SUBSURFACE CRACK DEPTH AND ROUGHNESS AFTER LOOSE-ABRASIVE LAPPING

Question. A brittle wafer is lapped with loose abrasive. Each grain leaves a median crack, normal to the surface, of depth c, and a lateral crack, parallel to the surface, at depth b. The lateral crack frees a chip and so sets the roughness. Show that c ∝ b^(4/3) and that c/b grows with the load P on a grain as P^(1/6). Then find the crack depths for two lapping steps on GaAs, treated as a model solid.

SOLUTION

Premises and conventions

A. The wafer is a half-space, isotropic and linearly elastic up to yield, with Young's modulus E, Poisson's ratio ν and yield stress Y. Plastic flow depends neither on rate nor on any internal length.

B. Every grain is a rigid, frictionless cone with the same half-angle ψ. It is pressed in normally with the same peak load P and then withdrawn. Neighbouring contacts do not interact.

C. The contact radius at peak load is a. Hardness is defined as the mean contact pressure, H = P/(πa²). The plastic zone is a hemisphere of radius b centred on the contact.

D. After unloading, the plastic zone wedges the median crack open. Its action is represented by a uniform pressure p on the crack faces, inside the half-disc of radius b that the zone cuts out of the crack plane. Outside this half-disc the faces carry no load.

E. The median crack is a half-disc of radius c > b centred on the contact, so c is also its depth below the original surface. It grows from a small starting crack while its stress intensity factor K exceeds the toughness Kc, and it stops at K = Kc. K is evaluated at the deepest point of the front.

F. The lateral crack forms at the base of the plastic zone, at depth b, after the median crack has stopped, and leaves c unchanged. Chips come off down to this depth, while patches of the original surface survive between them. The peak-to-valley roughness is therefore R = b.

Step 1. How the plastic zone scales with load

By A and B, the indentation is fixed by P, E, ν, Y and ψ. The only independent pure numbers among these are E/Y, ν and ψ. The load can enter a length only through √(P/Y), and it cannot enter a stress at all. Hence

a = g₁ √(P/Y),  b = g₂ √(P/Y),  p = g₃ Y,

where g₁, g₂ and g₃ depend on E/Y, ν and ψ but not on P. It follows that

H = P/(πa²) = Y/(πg₁²)

is independent of load. So are the two ratios

β = b/a = g₂/g₁ and ω = p/H = πg₁²g₃.

Solving the definition of H for a and multiplying by β gives

b = β √(P/(πH)).  (1)

This is the lateral-crack law, b ∝ P^(1/2).

Step 2. Stress intensity factor of the median crack

For a full circular crack of radius c in an infinite isotropic elastic body, opened by an axisymmetric pressure σ(r) on its faces, Sneddon's result is

K = [2/√(πc)] ∫₀ᶜ r σ(r)/√(c² − r²) dr.

Reflecting the half-disc of premise D in the wafer surface gives a full disc of radius b under pressure p. With σ = p for r < b and σ = 0 beyond, the integral is

p ∫₀ᵇ r/√(c² − r²) dr = p [−√(c² − r²)]₀ᵇ = p [c − √(c² − b²)].

The real crack ends at a free surface. This changes K by a dimensionless factor f, which can depend on b/c and ν alone. As b/c → 0 it tends to a number independent of load. The model uses this number throughout. Therefore

K = [2fp/√(πc)] [c − √(c² − b²)].

Multiplying and dividing by c + √(c² − b²) turns this into

K = 2fp b² / {√(πc) [c + √(c² − b²)]}.  (2)

Both factors in the denominator increase with c, so K falls as the crack grows. A starting crack with K > Kc therefore extends until K = Kc and stops there. The equilibrium is stable, and there is one such radius.

Step 3. The crack that is deep compared with the plastic zone

Let c ≫ b. Then √(c² − b²) → c, and equation (2) becomes

K = fp b²/(√π c^(3/2)).  (3)

The ratio of (2) to (3) is 2/[1 + √(1 − b²/c²)] = 1 + b²/(4c²) + …, so the leading relative correction to K is b²/(4c²).

Now express the numerator through the load. From p = ωH and equation (1),

p b² = ωH · β²P/(πH) = ωβ²P/π.

The hardness cancels. Setting K = Kc in (3) gives

c^(3/2) = fωβ²P/(π^(3/2) Kc),

c = [fωβ²P/(π^(3/2) Kc)]^(2/3).  (4)

This is the median-crack law, c ∝ P^(2/3). The exponent arises because the wedging force is proportional to P while K falls as c^(−3/2).

Step 4. Eliminating the load

Equation (1) gives P = πHb²/β². Raise (4) to the third power and insert this load:

c³ = (fωβ²P)²/(π³Kc²)
 = (fω · πHb²)²/(π³Kc²)
 = (fωH)² b⁴/(πKc²).

The geometric ratio β has cancelled. Define the material length

ℓ = π [Kc/(fωH)]².  (5)

Then c³ = b⁴/ℓ, or

c = b^(4/3)/ℓ^(1/3).  (6)

Since R = b, the crack depth is c = R^(4/3)/ℓ^(1/3). Both sides are lengths, because 4/3 − 1/3 = 1.

Dividing (6) by b and using (1) gives the ratio of the two depths:

c/b = (b/ℓ)^(1/3) = [β²P/(πHℓ²)]^(1/6).  (7)

Thus c/b ∝ P^(1/6), in agreement with 2/3 − 1/2 = 1/6. Doubling the load multiplies c/b by 2^(1/6) = 1.12.

Equation (7) also restates the condition of Step 3: c ≫ b means b ≫ ℓ.

Step 5. The exponent when b/c is finite

The approximation of Step 3 can be checked by keeping (2) in full. Put x = c/b and s = √(1 − 1/x²). With p = ωH, the condition K = Kc becomes

½ x^(3/2) (1 + s) = √(b/ℓ).  (8)

For x → 1 the left side tends to ½. It increases with x, so a solution with c > b requires b > ℓ/4.

To find the local exponent, square (8) and take logarithms:

ln(b/ℓ) = 3 ln x + 2 ln(1 + s) − 2 ln 2.

From s² = 1 − 1/x² follows ds/d(ln x) = 1/(x²s) = (1 − s²)/s. Hence

d(ln b)/d(ln x) = 3 + 2(1 − s²)/[s(1 + s)]
 = 3 + 2(1 − s)/s
 = 1 + 2/s.

Since c = bx, the local exponent is

n = d(ln c)/d(ln b) = 1 + s/(s + 2) = (2 + 2s)/(2 + s).  (9)

For x → ∞, s → 1 and n → 4/3, as in (6). For finite x, s < 1 and n lies below 4/3.

Step 6. Numerical illustration: two lapping steps on a model GaAs wafer

Two loose-abrasive steps leave peak-to-valley roughnesses R₁ = 4 μm and R₂ = 1 μm. The GaAs wafer is represented by the isotropic solid of premise A with these assumed parameters:

hardness H = 7 GPa
toughness Kc = 0.5 MPa·m^(1/2)
pressure ratio ω = 0.4
free-surface factor f = 1.1
zone ratio β = 2

The results below therefore belong to the model and are not measured properties of GaAs.

Equation (5) gives the material length

ℓ = 82.8 nm.

Coarse step, from (6), (7) and (1):

c₁ = 14.6 μm
c₁/b₁ = 3.64
P₁ = πH(b₁/β)² = 0.0880 N per grain

Fine step, from the same equations:

c₂ = 2.29 μm
c₂/b₂ = 2.29
P₂ = πH(b₂/β)² = 0.00550 N per grain

The roughness falls by a factor of 4, and the crack depth by a factor of 6.35. Scaling the coarse crack depth in direct proportion to roughness would give 3.64 μm for the fine step, which is 1.59 times the value from the four-thirds law.

Check with finite b/c. Solving (8) numerically, with the same f, gives

coarse step: c₁ = 14.8 μm, local exponent n = 1.325
fine step: c₂ = 2.37 μm, local exponent n = 1.312

The full solutions exceed those of (6) by 1.3 % and 3.2 %, respectively.

The ratio c/b is plotted against the roughness R = b on logarithmic axes, from the full solution of (8) and from the four-thirds law (6), with the material length held at ℓ = 82.8 nm. The two curves lie close together at both lapping steps and separate towards small R. There the law drops below c/b = 1, outside its range of validity, while the full solution stays above 1.

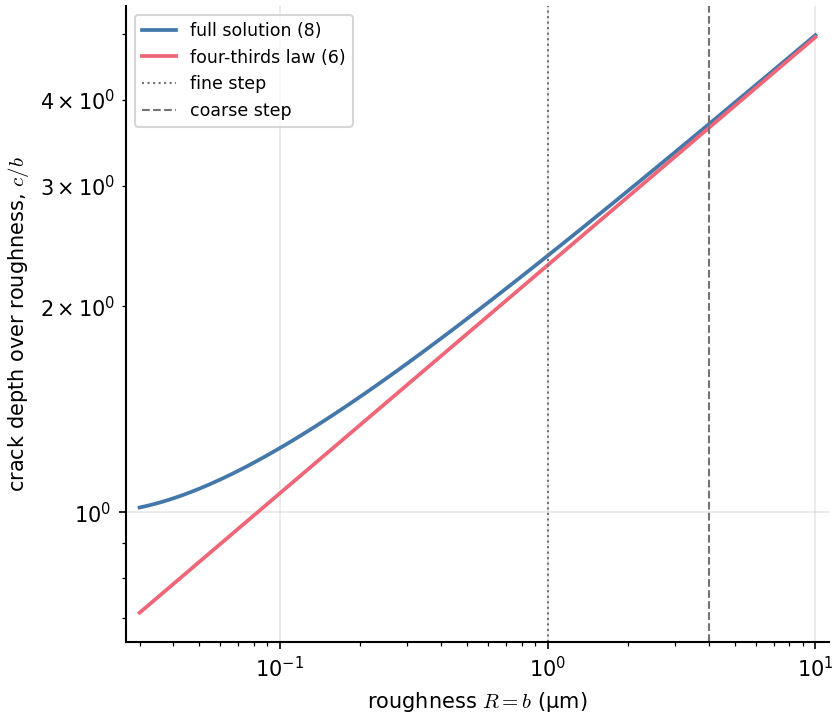

Consequence for the polishing allowance. The depth c is measured from the surviving patches of the original surface. Removing the median cracks by uniform planar polishing, without forming new ones, therefore takes a thickness c from these patches. By the full solution, the allowance is 14.8 μm for the cracks made by the coarse step and 2.37 μm for those made by the fine step. After both steps on the same wafer, the second figure suffices only if no remaining coarse crack reaches deeper than this. Measured from the pit floors, the cracks reach c − b, which is 10.8 μm and 1.37 μm.

Final answer. Under premises A to F and for c ≫ b,

b ∝ P^(1/2), c ∝ P^(2/3), c = R^(4/3)/ℓ^(1/3), c/b ∝ P^(1/6),

with R = b and ℓ = π[Kc/(fωH)]².